# Under-bump metal loss by combined diffusion and electromigration

I want the time in which a metal layer under a solder joint dissolves, when its atoms cross the solder by diffusion and by electromigration together. I first find the steady flux between two planes of fixed concentration, then turn it into a layer lifetime, and finally bound the error made by ignoring the start-up transient.

## Premises and conventions

The axis $x$ runs through the solder from the layer, at $x=0$, to a sink plane at $x=H$. Everything is uniform across the joint, so the problem has one dimension. I write $c(x,t)$ for the number of dissolved metal atoms per volume of solder and $\varphi(x,t)$ for their flux, counted positive from the layer to the sink.

1. The solute is dilute and non-interacting. Its diffusivity $D$, the temperature $T$ and the height $H$ are constant.
2. The layer holds the solder next to it at $c(0,t)=c_s$. Precipitation at the far side holds $c(H,t)=c_a$. I take $c_s>c_a\ge 0$.
3. Atoms are neither created nor captured inside the solder.
4. Every atom entering the solder at $x=0$ comes from the layer, which has initial thickness $h$ and volume $\Omega$ per atom.
5. The electric current is steady and uniform, and the solder has constant resistivity $\rho$.

For the current I use a signed density $j$ that is positive when electrons flow from the layer to the sink. The conventional current density along $x$ is then $-j$, and Ohm's law gives the field $E_x=-\rho j$. With elementary charge $e>0$ and effective charge number $Z^*$, the electromigration force on a solute atom is

$$F=Z^*eE_x=z e\rho j,\qquad z=-Z^* .$$

I take $z>0$, so the force points along the electron flow.

## From force to drift speed

The flux is the sum of a drift part and a Fick part:

$$\varphi=vc-D\frac{\partial c}{\partial x}.$$

To relate $v$ to $F$, I consider the same solute in equilibrium under a constant force $F$ between closed walls. Its potential energy is $-Fx$, so Boltzmann's law for a dilute solute gives $c\propto e^{Fx/k_BT}$, and hence $\partial c/\partial x=Fc/(k_BT)$. The flux vanishes in equilibrium, which requires $vc=DFc/(k_BT)$. Therefore

$$v=\frac{DF}{k_BT}=\frac{Dze\rho j}{k_BT}.$$

The ratio of drift to diffusion over the height $H$ is measured by

$$P=\frac{vH}{D}=\frac{ze\rho jH}{k_BT}.$$

The diffusivity has cancelled. At fixed $z$, $\rho$, $j$, $H$ and $T$, $P$ is the same for every value of $D$.

## The steady flux

Conservation of atoms reads $\partial c/\partial t=-\partial\varphi/\partial x$. In a steady state the left side is zero, so $\varphi$ has one value $J$ at every $x$:

$$J=vc-D\frac{dc}{dx}.$$

For $v\ne0$ I use the integrating factor $e^{-vx/D}$:

$$\frac{d}{dx}\left(c\,e^{-vx/D}\right)=e^{-vx/D}\left(\frac{dc}{dx}-\frac{v}{D}c\right)=-\frac{J}{D}e^{-vx/D}.$$

I integrate from $0$ to $H$ and insert both boundary values:

$$c_ae^{-P}-c_s=-\frac{J}{D}\int_0^H e^{-vx/D}\,dx=-\frac{J}{v}\left(1-e^{-P}\right).$$

Solving for $J$ gives

$$\boxed{J=v\,\frac{c_s-c_ae^{-P}}{1-e^{-P}}}$$

The sign of $v$ was not used, so the formula holds for both current directions. For $v=0$ the flux equation integrates directly to $J=D(c_s-c_a)/H$.

To confirm that a profile with this flux exists, I integrate the same equation from $0$ to a general $x$:

$$c(x)=\frac Jv+\left(c_s-\frac Jv\right)e^{vx/D}.$$

The boxed result can be rearranged as

$$\frac Jv=c_s+\frac{c_s-c_a}{e^P-1}.$$

Inserting this gives

$$c(x)=c_s-(c_s-c_a)\frac{e^{vx/D}-1}{e^P-1}.$$

The fraction rises from $0$ at the layer to $1$ at the sink for either sign of $v$. The profile therefore meets both boundary conditions and falls steadily from $c_s$ to $c_a$.

## How drift and diffusion combine

I define

$$B(P)=\frac{P}{e^P-1},\qquad B(0)=1.$$

Since $v=DP/H$, the rearranged result becomes

$$J=vc_s+\frac DH(c_s-c_a)B(P).$$

This is the split at the layer. The first term is the drift flux at $x=0$. The second is the Fick flux there, because differentiating the profile gives

$$-D\left.\frac{dc}{dx}\right|_{x=0}=\frac{v(c_s-c_a)}{e^P-1}=\frac DH(c_s-c_a)B(P).$$

The current thus changes the diffusive part as well as adding a drift part. To find the direction of that change I differentiate:

$$B'(P)=\frac{e^P-1-Pe^P}{(e^P-1)^2}.$$

The numerator is zero at $P=0$ and has derivative $-Pe^P$. It rises for negative $P$ and falls for positive $P$, so it is negative at every $P\ne0$. Hence $B$ decreases with $P$. For $P>0$ we have $B(P)<1$, and

$$J<vc_s+\frac DH(c_s-c_a).$$

Adding the source drift flux $vc_s$ to the current-free diffusion flux therefore overestimates the loss when electrons leave the layer.

The two limits follow from the same form. Expanding $e^P-1=P+P^2/2+\dots$ gives $B=1-P/2+\dots$, so for small $P$

$$J=\frac DH(c_s-c_a)+v\,\frac{c_s+c_a}{2}+\dots$$

To first order, drift carries the mean of the two boundary concentrations. For $P\to+\infty$, $B(P)\to0$ and $J/v\to c_s$, so drift carries the source concentration.

## Reversing the current

I also need to know when the layer loses metal at all. The identity

$$B(-P)=\frac{P}{1-e^{-P}}=B(P)+P$$

turns the flux into

$$J=\frac DH\left[c_sB(-P)-c_aB(P)\right].$$

As $P$ increases, $B(-P)$ increases and $B(P)$ decreases. Since $c_s>0$ and $c_a\ge0$, $J$ increases with $P$ at fixed $D$ and $H$. For $c_a>0$ it passes through zero where $c_s=c_ae^{-P}$, that is, at

$$P_0=-\ln\frac{c_s}{c_a}<0.$$

The layer loses metal for $P>P_0$. The current that stops the loss has electrons flowing towards the layer, and its magnitude is

$$j_0=\frac{k_BT}{ze\rho H}\ln\frac{c_s}{c_a}.$$

For $c_a=0$ the flux stays positive at every finite $P$, and no finite current stops the loss.

## From flux to lifetime

A unit area of the layer contains $h/\Omega$ atoms. When the steady flux $J>0$ removes them from the start, the layer lasts

$$\boxed{t_L=\frac{h}{\Omega J}}$$

In terms of the current parameter this is

$$t_L=\frac{hH}{\Omega D\left[c_sB(-P)-c_aB(P)\right]}.$$

At zero current the lifetime is proportional to $H$. In the drift limit $P\to+\infty$, $t_L\Omega vc_s/h\to1$, and the height drops out.

## Bounding the start-up transient

The flux at the layer need not be steady from the first moment. I can bound the resulting error without solving the time-dependent problem. Let the initial concentration be continuous inside the solder and lie between $0$ and $c_s$. The maximum principle for this linear drift-diffusion equation then keeps $0\le c(x,t)\le c_s$ at all later times.

I choose a weight that solves $D\psi''+v\psi'=0$ with $\psi(0)=1$ and $\psi(H)=0$:

$$\psi(x)=\frac{e^{-vx/D}-e^{-P}}{1-e^{-P}}.$$

For $v=0$ it is $\psi=1-x/H$. In every case it falls from $1$ to $0$. I define the weighted solute content per area

$$M(t)=\int_0^H\psi(x)\,c(x,t)\,dx.$$

Conservation and one integration by parts give

$$\frac{dM}{dt}=-\int_0^H\psi\frac{\partial\varphi}{\partial x}\,dx=\varphi(0,t)+\int_0^H\psi'\varphi\,dx.$$

In the last integral I insert $\varphi=vc-D\,\partial c/\partial x$ and integrate the gradient term by parts:

$$\int_0^H\psi'\varphi\,dx=\int_0^H c\,(v\psi'+D\psi'')\,dx+D\psi'(0)c_s-D\psi'(H)c_a.$$

The remaining integral vanishes by the choice of $\psi$. The end slopes satisfy

$$D\psi'(0)=-\frac{v}{1-e^{-P}},\qquad D\psi'(H)=-\frac{ve^{-P}}{1-e^{-P}},$$

so the boundary terms add up to $-J$. This leaves

$$\frac{dM}{dt}=\varphi(0,t)-J.$$

I integrate from a small positive time to $t$ and let the small time go to zero. Because $c$ stays bounded and approaches the initial profile at each interior point, $M$ approaches its initial value. The number of atoms that have left a unit area of layer is therefore

$$\int_0^t\varphi(0,t')\,dt'=Jt+M(t)-M(0).$$

From $0\le\psi\le1$ and $0\le c\le c_s$ I get $0\le M\le c_sH$, so $|M(t)-M(0)|\le c_sH$. For $J>0$ the right side grows without bound, and the layer is used up at a first time $t_f$ at which the count equals $h/\Omega$. Then

$$\frac h\Omega=Jt_f+M(t_f)-M(0),$$

and division by $J$ gives

$$|t_f-t_L|\le\frac{c_sH}{J},\qquad \frac{|t_f-t_L|}{t_L}\le\frac{\Omega c_sH}{h}.$$

The relative bound compares the metal that would fill the solder at concentration $c_s$ with the metal in the layer. It contains neither $D$ nor the current.

## Numerical illustration: a nickel layer under a tin joint

I model a nickel layer dissolving into tin at 150 °C, which is 423.15 K. The given conditions are a layer thickness $h$ of 2 µm, a solder height $H$ of 100 µm and a current density of magnitude 10⁴ A/cm².

The material parameters are assumed, round values, so the lifetimes below belong to this model:

| Assumed parameter | Value |
|---|---|
| Atomic volume $\Omega$ in the layer | 0.011 nm³ |
| Solute diffusivity $D$ | 10⁻¹² m²/s |
| Charge number $z=-Z^*$ | 20 |
| Solder resistivity $\rho$ | 2 × 10⁻⁷ Ω m |
| Source concentration $c_s$ | 4 × 10¹⁷ cm⁻³ |
| Sink concentration $c_a$ | 10¹⁷ cm⁻³ |

With electrons flowing from the layer to the sink, the drift speed is

$$v=\frac{Dze\rho j}{k_BT},$$

which gives 11.0 nm/s. The drift parameter $P=vH/D$ is 1.10. Inserting these in the boxed flux gives $J$ = 6.04 × 10¹⁵ m⁻² s⁻¹. At the layer, drift supplies 4.39 × 10¹⁵ m⁻² s⁻¹ of this and diffusion supplies 1.65 × 10¹⁵ m⁻² s⁻¹.

The lifetime $t_L=h/(\Omega J)$ is 3.01 × 10⁷ s, or 349 days. The same formulas with the current switched off and reversed give the other two rows:

| Electron flow | $P$ | $J$ (m⁻² s⁻¹) | $t_L$ (days) |
|---|---|---|---|
| Layer to sink | 1.10 | 6.04 × 10¹⁵ | 349 |
| None | 0 | 3.00 × 10¹⁵ | 701 |
| Sink to layer | −1.10 | 5.53 × 10¹⁴ | 3810 |

Electron flow out of the layer shortens the model lifetime by a factor of 2.01 relative to zero current. Reversing the flow lengthens it by a factor of 5.43. The reversed current still leaves a net loss, because its magnitude is below the stopping value $j_0$ = 1.26 × 10⁴ A/cm².

Reversing the current takes the steady flux $J$ through zero at $j=-j_0$, as the plot of $J$ against the signed density $j$ shows for 150 °C, $H$ = 100 µm and the tabulated material parameters. Around $j=0$ the full result follows the first-order form, in which drift carries the mean of the two boundary concentrations. For strong electron flow out of the layer it approaches the drift limit $vc_s$ instead.

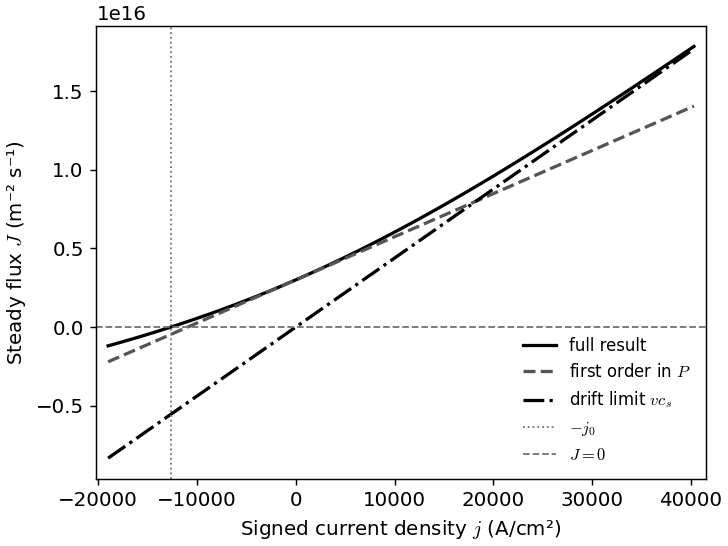

The transient bound completes the estimate. The product $\Omega c_sH$ corresponds to 0.440 nm of layer thickness. Divided by $h$, it limits the relative lifetime error from the start-up transient to 0.022 % in all three rows. For electron flow from the layer to the sink, the model layer therefore lasts 349 days, with a transient error of at most 0.077 days.